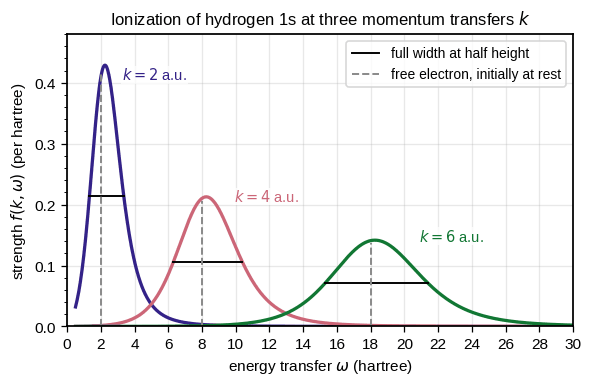

A hydrogen atom in its ground state receives a momentum $k$ and loses its electron. The curves show how the strength of this process is distributed over the energy transfer $\omega$, from the exact nonrelativistic Coulomb states with the nucleus held fixed. The strength $f(k,\omega)$ is the transition probability per unit energy multiplied by $2\omega/k^2$; summed over all excitations, bound ones included, it gives 1. Atomic units are used, with $\hbar=m_e=e=1$.

A free electron at rest would absorb exactly $k^2/2$, the energy marked by each dashed line. The atom spreads this line into a peak, and the black bars measure the spread. The green bar runs from about 15.3 to 21.4 hartree, a width of 6.1. Divide that by $k=6$, then do the same for the other two bars. The quotient hardly changes, so it should be a property of the atom rather than of the collision.

To identify it, suppose the momentum is delivered so abruptly that the potential energy has no time to change. An electron with initial momentum component $p_z$ along $\mathbf k$ then absorbs

$$\omega=\frac{(\mathbf p+\mathbf k)^2}{2}-\frac{p^2}{2}=\frac{k^2}{2}+k\,p_z .$$

The energy axis has become a momentum axis, stretched by $k$ and centred at $k^2/2$. In the 1s state $p_z$ is distributed as

$$J(p_z)=\frac{8}{3\pi}\,\frac{1}{(1+p_z^2)^3},$$

which falls to half its maximum at $p_z=\pm0.51$. The predicted width is therefore

$$\Delta\omega\approx1.02\,k ,$$

with nothing fitted. The same stretching must lower the peak to about $J(0)/k=0.85/k$, which you can test by multiplying each peak height by its $k$.

The peaks thus become broader in absolute terms as the momentum transfer grows, yet sharper in relative terms: $\Delta\omega/(k^2/2)\approx2.04/k$. This is the sense in which a bound electron struck hard behaves as if it had been at rest. Its initial motion matters more and more in hartree, and less and less as a fraction of the energy it receives.

The maxima also lie slightly to the right of the dashed lines, by nearly the same amount in all three cases. Part of the reason is the factor $2\omega/k^2\approx1+2p_z/k$ in the strength, which favours electrons already moving along $\mathbf k$. Binding, neglected in the abrupt picture, affects the displacement at the same order. A fixed displacement matters little beside a width that grows as $k$. The factor also moves both half-height points to the right by nearly equal amounts, which helps the width law to hold even at $k=2$.

**A new case: He⁺.** For a one-electron ion of nuclear charge $Z$, every momentum in the ground state is multiplied by $Z$, so

$$\Delta\omega\approx1.02\,Zk .$$

Take He⁺ at $k=4$. The free-electron energy is 8 hartree, as for the middle curve, but the width should be $1.02\times2\times4\approx8.2$ hartree, twice that of hydrogen at the same $k$.

The figure already contains the exact answer. Measured in units of its own typical momentum, this ion receives $k/Z=2$, so its curve has the shape of the dark blue one, with all energies multiplied by $Z^2=4$ and all heights divided by 4. Read the dark blue bar, multiply its length by 4, and compare with the prediction. Then do the same with the position of the maximum: it comes out near 9 hartree, since the small displacement from the dashed line has also grown fourfold.

Now use the law in the other direction. What momentum transfer would give He⁺ a peak as sharp, relative to its free-electron energy, as the green one? The relative width is $2.04\,Z/k$, so $k$ must double along with $Z$, to 12. The peak then lies near 73 hartree and is about 24 hartree wide.